# Foot-stress limit on aspect ratio: resist strength from collapse widths

A resist line with rinse liquid on one side and gas on the other is pulled towards the liquid. It fails when the bending stress at its foot reaches the strength of the resist. We derive this limit, invert it to obtain two parameters of a model molecular-glass resist from six collapse widths, and follow the errors of the data into the parameters and into a predicted height limit.

## The data and the task

Long lines of height $H$ and width $W$ stand beside a space of width $S$. For each pair $(H,S)$, lines of different widths are rinsed and dried, and $W_c$ is the width below which they fail. All values are made up for this exercise and rounded as readings would be, so the results describe the model resist and no real material.

| Row $i$ | $H$ (nm) | $S$ (nm) | $W_c$ (nm) |
|---|---|---|---|
| 1 | 50 | 80 | 20.3 |
| 2 | 50 | 50 | 22.3 |
| 3 | 70 | 80 | 25.6 |
| 4 | 70 | 50 | 28.8 |
| 5 | 100 | 80 | 32.6 |
| 6 | 100 | 50 | 38.6 |

Each $W_c$ has an independent Gaussian error with standard deviation $s_W$ = 0.3 nm. We treat $H$ and $S$ as free of error. The rinse has surface tension $\gamma$ = (30.0 ± 0.5) mN/m and contact angle $\theta$ = 30° ± 3° on the sidewall. These two values are shared by all rows, and their errors $s_\gamma$ and $s_\theta$ are independent of each other and of the width errors. Every ± on this page is one standard deviation, and angles in formulas are in radians.

The task has three parts:

1. Find the failure stress $\sigma_f$ and the thickness $\delta$ of a sidewall skin that carries no bending stress.
2. Find their uncertainties.
3. Predict the greatest height that a line of width 25 nm survives beside a space of 60 nm.

## Forward model

### Premises

- The line is rectangular and clamped to a rigid substrate. Forces and moments are taken per unit length of line.
- One adjacent space is filled with liquid up to the top edges of its walls, and the other is empty. The meniscus meets the wall at the angle $\theta$, measured through the liquid, with $0<\theta<\pi/2$.
- The model retains the horizontal capillary loads and evaluates them on the undeformed geometry. Gravity and vertical loads on the line are left out.
- The skin on each sidewall passes the horizontal loads to a core of width $b=W-2\delta$.
- The core is a linear elastic Euler–Bernoulli beam, so the vertical stress varies linearly across it.
- The line fails when the greatest bending stress reaches $\sigma_f$. This is the stress at first yield for a ductile resist and the tensile strength for a brittle one.

### Loads

The meniscus is a circular arc that meets both walls at the angle $\theta$, so its radius is $R=S/(2\cos\theta)$. Its lowest point lies $R(1-\sin\theta)$ below the top edges. This depth is at most 23.1 nm for the tabulated spaces, so the meniscus clears the substrate in every row.

By the Young–Laplace law, the pressure in the liquid lies below the gas pressure by $p=\gamma/R$. The liquid surface also pulls on the top edge along its own tangent, with a horizontal component $f$. The two loads are

$$p=\frac{2\gamma\cos\theta}{S},\qquad f=\gamma\sin\theta ,$$

and both point towards the filled space.

### Stress at the foot

At height $z$ above the substrate, the loads on the part of the line above $z$ give the bending moment

$$M(z)=\int_z^H p\,(z'-z)\,dz'+f\,(H-z)=\frac{p\,(H-z)^2}{2}+f\,(H-z). \tag{1}$$

Both terms are greatest at the foot, $z=0$. Let $y$ run across the core from its middle towards the dry side. A linear stress profile $2\sigma y/b$, with tension $\sigma$ on the dry side and equal compression on the wet side, carries the moment

$$\int_{-b/2}^{b/2}\frac{2\sigma y}{b}\,y\,dy=\frac{\sigma b^2}{6}.$$

Equating this to $M(0)$ gives the greatest bending stress,

$$\sigma=\frac{6\gamma\cos\theta\,H^2}{S\,b^2}\,(1+\varepsilon),\qquad \varepsilon=\frac{2f}{pH}=\frac{S\tan\theta}{H}. \tag{2}$$

The number $\varepsilon$ is the ratio of the edge-force moment to the pressure moment. It ranges from 0.29 to 0.92 in our data, and we keep it throughout.

### The limit on aspect ratio

The line survives while $\sigma<\sigma_f$, that is, while

$$\frac{H}{b}<\frac{A}{\sqrt{1+\varepsilon}},\qquad A=\sqrt{\frac{\sigma_f\,S}{6\gamma\cos\theta}}. \tag{3}$$

For a line without skin and with $\varepsilon\to0$, this reduces to $H/W<A$. Since $b\le W$ and $\varepsilon>0$, the skin and the edge force both lower the limit, and $A$ is an upper bound on $H/W$ in this model.

At failure, (2) is the quadratic $H^2+HS\tan\theta=A^2b^2$. Its positive root is the greatest height,

$$H_{\max}=\sqrt{A^2b^2+\left(\frac{S\tan\theta}{2}\right)^2}-\frac{S\tan\theta}{2}. \tag{4}$$

## Inverting the data

Setting $\sigma=\sigma_f$ in (2) and solving for the width gives a straight line,

$$W_c=w+kx,\qquad x=\sqrt{\frac{1}{L_0}\left(\frac{H^2\cos\theta}{S}+H\sin\theta\right)}. \tag{5}$$

Here $L_0$ = 1 nm is a reference length that makes $x$ dimensionless. The slope $k$ and intercept $w$ contain the two unknowns:

$$\sigma_f=\frac{6\gamma L_0}{k^2},\qquad \delta=\frac{w}{2}. \tag{6}$$

The widths have equal errors, so we minimise the unweighted sum of squared residuals $r_i=W_{c,i}-w-kx_i$ over the $n=6$ rows. Write a bar for the mean over rows, $d_i=x_i-\bar x$ and $Q=\sum_i d_i^2$. Setting the derivatives with respect to $w$ and $k$ to zero gives

$$k=\frac{1}{Q}\sum_i d_i\,W_{c,i},\qquad w=\bar W_c-k\bar x. \tag{7}$$

The data give $\bar x$ = 10.56, $Q$ = 41.26, $k$ = 2.368 nm and $w$ = 3.04 nm.

| Row $i$ | $x_i$ | Fitted $W_c$ (nm) | $r_i$ (nm) |
|---|---|---|---|
| 1 | 7.215 | 20.12 | 0.18 |
| 2 | 8.264 | 22.61 | -0.31 |
| 3 | 9.383 | 25.26 | 0.34 |
| 4 | 10.949 | 28.96 | -0.16 |
| 5 | 12.580 | 32.83 | -0.23 |
| 6 | 14.940 | 38.42 | 0.18 |

By (6), $\sigma_f$ = 32.1 MPa and $\delta$ = 1.52 nm.

The misfit is $\chi^2=\sum_i r_i^2/s_W^2$ = 4.0. With four degrees of freedom, $\chi^2$ has mean 4 and standard deviation $\sqrt8$, so the residuals are consistent with the stated errors.

Forcing $\delta=0$ at the stated contact angle gives the slope $\sum_i x_iW_{c,i}/\sum_i x_i^2$ and a strength of 25.8 MPa. The misfit then rises to 39.7, more than five standard deviations above its mean for five degrees of freedom. The data therefore require the intercept, and omitting it lowers the inferred strength.

The fit with a skin and the fit with $\delta=0$ are compared with the six readings in the plot of $W_c$ against $x$, at $\theta$ = 30°. The line with a skin follows the readings and extrapolates to $w=2\delta$ = 3.04 nm at $x=0$. The line forced through the origin is steeper, with a slope of 2.64 nm instead of 2.37 nm, and passes below the three smallest widths and above the three largest.

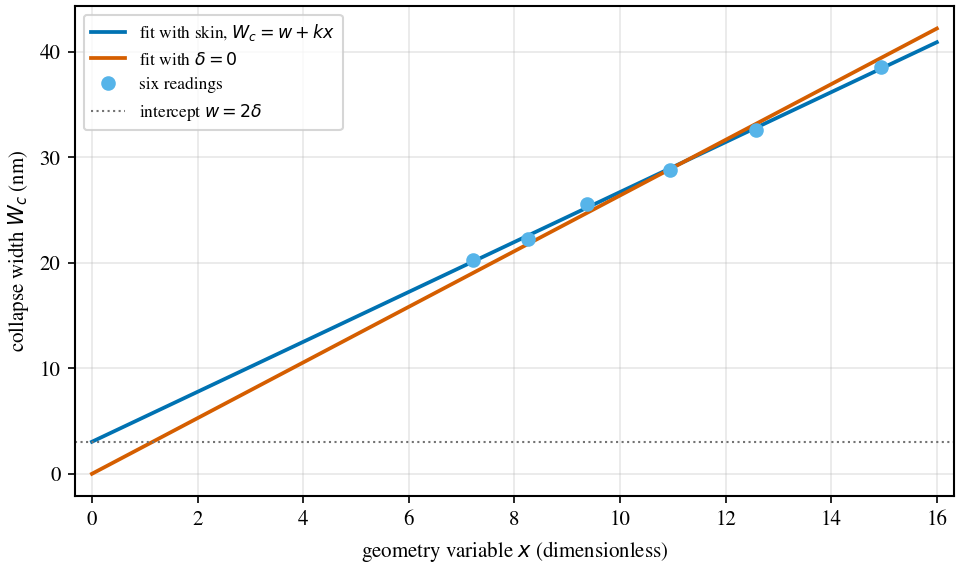

## How the errors carry through

We work to first order in the errors. Differentiating (6) gives

$$\frac{d\sigma_f}{\sigma_f}=\frac{d\gamma}{\gamma}-2\,\frac{dk}{k},\qquad d\delta=\frac{dw}{2}. \tag{8}$$

### Scatter of the widths

The slope in (7) is linear in the readings, with weights $d_i/Q$, so its variance is $s_W^2\sum_i d_i^2/Q^2=s_W^2/Q$. The mean $\bar W_c$ has variance $s_W^2/n$. It is uncorrelated with $k$ because $\sum_i d_i=0$. From $w=\bar W_c-k\bar x$ we then obtain

$$s_k^2=\frac{s_W^2}{Q},\qquad s_w^2=s_W^2\left(\frac1n+\frac{\bar x^2}{Q}\right),\qquad \operatorname{cov}(w,k)=-\frac{\bar x\,s_W^2}{Q}. \tag{9}$$

By (8), the widths contribute a relative error $2s_k/k$ = 3.9% to $\sigma_f$. This error falls as $Q^{-1/2}$, so spreading the rows over a wider range of $x$ reduces it.

The strength falls as $k$ rises, so the negative covariance in (9) becomes a positive correlation between $\sigma_f$ and $\delta$. For the width errors alone its coefficient is

$$\rho=\frac{\bar x}{\sqrt{\bar x^2+Q/n}},$$

which equals 0.97. A stronger resist with a thinner core thus fits nearly as well as a weaker resist with a thicker core.

### Surface tension

The surface tension does not enter $x$, so it leaves $k$, $w$ and $\delta$ unchanged. It contributes $s_\gamma/\gamma$ = 1.7% to the relative error of $\sigma_f$. The collapse widths determine the ratio $\sigma_f/\gamma$, and further rows cannot reduce this contribution.

### Contact angle

An error in $\theta$ moves all the $x_i$ together, at the rates

$$g_i=\frac{\partial x_i}{\partial\theta}=\frac{H_i\cos\theta-(H_i^2/S_i)\sin\theta}{2L_0\,x_i}.$$

We differentiate (7) at fixed readings, using $\partial Q/\partial\theta=2\sum_i d_ig_i$, $W_{c,i}=\bar W_c+kd_i+r_i$ and $\sum_i r_i=0$. The result is

$$\frac{\partial k}{\partial\theta}=\frac{1}{Q}\sum_i (r_i-kd_i)\,g_i,\qquad \frac{\partial w}{\partial\theta}=-\bar x\,\frac{\partial k}{\partial\theta}-k\bar g. \tag{10}$$

The two derivatives are 0.614 nm and −8.72 nm per radian. Entering too large an angle therefore lowers both the inferred strength and the inferred skin thickness. The angle contributes $(2/k)\,|\partial k/\partial\theta|\,s_\theta$ = 2.7% to the relative error of $\sigma_f$.

### Error budget

The three sources are independent, so their contributions add in quadrature.

| Source | Error in $\sigma_f$ (MPa) | Error in $\delta$ (nm) |
|---|---|---|
| Width scatter | 1.27 | 0.25 |
| Surface tension | 0.54 | 0 |
| Contact angle | 0.87 | 0.23 |
| Total | 1.63 | 0.34 |

The model resist has **$\sigma_f$ = (32.1 ± 1.6) MPa** and **$\delta$ = (1.52 ± 0.34) nm**. Width scatter is the largest contribution to the error of the strength.

## Predicting the height limit

For $W$ = 25 nm and $S$ = 60 nm with the same rinse, the core width is 22.0 nm and $A$ = 3.52. Equation (4) gives $H_{\max}$ = 61.8 nm. The limiting aspect ratio is $H_{\max}/W$ = 2.47, below the bound $A$.

For its error, let $x_*$ and $g_*$ be the values of $x$ and $\partial x/\partial\theta$ at this geometry. Differentiating $W=w+kx$ at fixed $W$ and $S$ gives

$$dH_{\max}=-\frac{dw+x_*\,dk+k\,g_*\,d\theta}{k\,x_H},\qquad x_H=\frac{\partial x}{\partial H}=\frac{2(H_{\max}/S)\cos\theta+\sin\theta}{2L_0\,x_*}. \tag{11}$$

For width errors, $dw+x_*\,dk=d\bar W_c+(x_*-\bar x)\,dk$ is a sum of two uncorrelated terms. Their contribution to the error of the height is therefore

$$s_H=\frac{s_W}{k\,x_H}\sqrt{\frac1n+\frac{(x_*-\bar x)^2}{Q}}.$$

With $x_*$ = 9.27, this is 0.47 nm. Dropping the covariance in (9) would overstate it as 2.3 nm, so the two parameters have to be passed on together with their correlation.

Inserting (10) into (11) gives 0.045 nm from the contact angle. The surface tension contributes nothing, because it does not appear in (11). The prediction is **$H_{\max}$ = (61.8 ± 0.5) nm**. Its relative error of 0.76% is smaller than the 5.1% of the strength, since the parameter errors largely cancel at a geometry inside the measured range of $x$.

## What the fit leaves open

**Skin or width offset.** Adding a constant to all six width readings, with $H$ and $S$ unchanged, leaves $k$ in (7) the same and adds that constant to $w$. Such an offset does not affect $\sigma_f$, and these data cannot distinguish it from a skin.

**First yield or plastic hinge.** Suppose that the lines instead fail when an ideally plastic core has yielded across its whole width. The stress is then $+\sigma_y$ on one half and $-\sigma_y$ on the other, and the moment is $\sigma_yb^2/4$ in place of $\sigma_fb^2/6$. The fit and the predicted height stay the same, with the flow stress $\sigma_y=2\sigma_f/3$ = 21.4 MPa. The collapse widths fix the failure moment and cannot choose between these two criteria.

**Deflection before failure.** The data contain no information on stiffness within this model, so we assume a plane-strain modulus $E'$ = 5 GPa to examine the premise of undeformed geometry. The beam curvature is $12M/(E'b^3)$, and integrating it with (1) gives the displacement of the top,

$$u=\frac{12}{E'b^3}\int_0^H M(z)\,(H-z)\,dz=\frac{3pH^4}{2E'b^3}\left(1+\frac{4\varepsilon}{3}\right).$$

If the line across the filled space bends equally, the opening narrows by $2u$. Eliminating $H^4$ with (2) at $\sigma=\sigma_f$ gives

$$\frac{2u}{S}=\frac{\sigma_f^2\,b}{6\gamma E'\cos\theta}\,\frac{1+4\varepsilon/3}{(1+\varepsilon)^2}<\frac{\sigma_f^2\,b}{6\gamma E'\cos\theta}.$$

For the widest core in the data and the assumed modulus, this bound is 4.7%. The resulting change of load lies outside the model and is not part of the error budget. At fixed core width, rinse and modulus, the bound scales as $\sigma_f^2$, so a resist with $\sigma_f^2\ll6\gamma E'\cos\theta/b$ reaches the foot-stress limit (3) while the space has narrowed by a small fraction of its width.